# Solution key: damping of large laser spikes

**Question.** A Nd:YVO₄ microchip laser is modelled by

$$\dot N=P-\frac N\tau-gNS,\qquad \dot S=gNS-\frac S{\tau_p},$$

with inversion $N$, photon number $S$, constant pump $P$ at $r>1$ times threshold, and spontaneous emission into the mode omitted. The Toda description of its spikes assumes $\tau\gg\tau_p$. Find where this enters, derive the first correction, and evaluate it.

**1. Where the assumption enters (3 marks)**

The steady state has $gN_0=1/\tau_p$ and $gS_0=(r-1)/\tau$. Let $x=\ln(S/S_0)$, $\omega_R^2=(r-1)/(\tau\tau_p)$, and let primes denote derivatives with respect to $s=\omega_R t$. Then $x'=(gN-1/\tau_p)/\omega_R$. Differentiating once more and inserting $\dot N$ gives, without approximation,

$$x''+e^x-1=-x'\,(a+b\,e^x),\qquad a=\frac1{\omega_R\tau},\quad b=\omega_R\tau_p .$$

Since $a=\sqrt{\tau_p/[\tau(r-1)]}$ and $b=(r-1)a$, both vanish as $\tau_p/\tau\to0$ at fixed $r$. Dropping them leaves the Toda oscillator, which conserves $E=x'^2/2+e^x-x$.

**2. Energy lost per spike (4 marks)**

With the damping kept,

$$E'=-x'^2(a+b\,e^x).$$

To first order in $a$ and $b$, integrate this over one undamped period. Take $E\gg1$.

*Between spikes*, $e^x\ll1$, so $x''=1$ and $x'$ rises from $-\sqrt{2E}$ to $\sqrt{2E}$. With $ds=dx'$,

$$\int x'^2\,ds=\frac{2(2E)^{3/2}}3=\frac{4\sqrt2}3E^{3/2}.$$

*During a spike*, $e^x=E\,\mathrm{sech}^2(\sqrt{E/2}\,s)$ and $x'^2=2E\tanh^2(\sqrt{E/2}\,s)$, so

$$\int x'^2e^x\,ds=\frac{4\sqrt2}3E^{3/2}.$$

The two coefficients are equal. Using $a+b=ra$,

$$\boxed{\frac{\Delta E}{E}=-\frac{4\sqrt2}{3}\,r\sqrt{\frac{E\,\tau_p}{(r-1)\,\tau}}}$$

**3. Consequence for the spikes (1 mark)**

At leading order the peak is $ES_0$ and the period is $2\sqrt{2E}/\omega_R$. Each peak is therefore lower than the one before by the fraction $|\Delta E|/E$, and successive intervals shorten by half that fraction. The condition for nearly equal spikes is $ra\sqrt E\ll1$, which becomes stricter as $E$ grows.

**4. Size in the microchip laser (2 marks)**

Assumed model parameters are $\tau=$ 0.1 ms, $\tau_p=$ 0.5 ns, $r=$ 3 and $E=$ 10. They give

- $\omega_R=$ 6.32 × 10⁶ s⁻¹
- $a=$ 0.00158, $b=$ 0.00316
- $|\Delta E|/E=$ 2.83 % from the boxed formula

To remove the large-$E$ approximation, evaluate both loss integrals numerically on the undamped orbit. The peak $p=S_{\max}/S_0$ satisfies $p-\ln p=E$, so here $p=$ 12.5, and its fractional drop is

$$\frac{|\Delta p|}{p}=\frac{|\Delta E|}{p-1}.$$

This gives 3.17 % per spike, still to first order in $a$ and $b$.

The fractional drop of the peak per spike is plotted against $E$, from the numerical loss integrals and from the boxed formula, with $\tau=$ 0.1 ms, $\tau_p=$ 0.5 ns and $r=$ 3 held fixed. Both curves rise with $E$. The boxed formula gives too small a drop throughout the range shown, but its relative error shrinks towards large $E$.

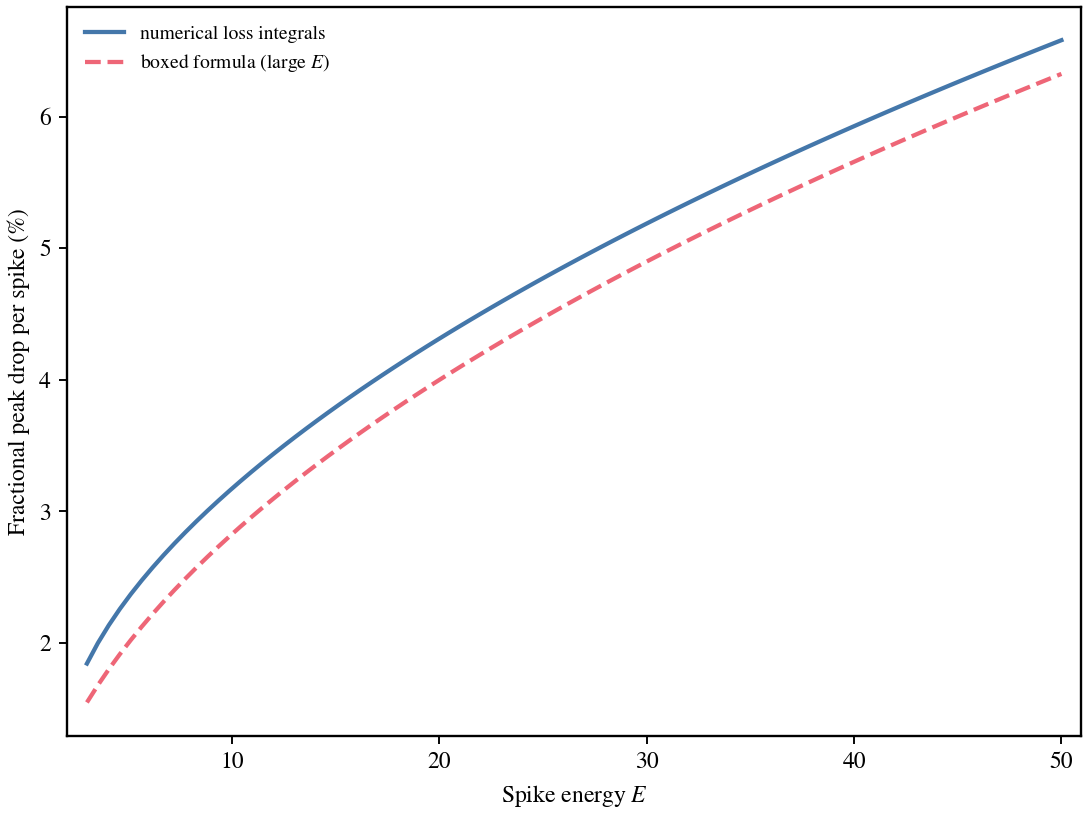

**Answer.** For these parameters, restoring the damping lowers each peak by less than one twentieth relative to its predecessor, whereas the conservative Toda equation gives equal peaks.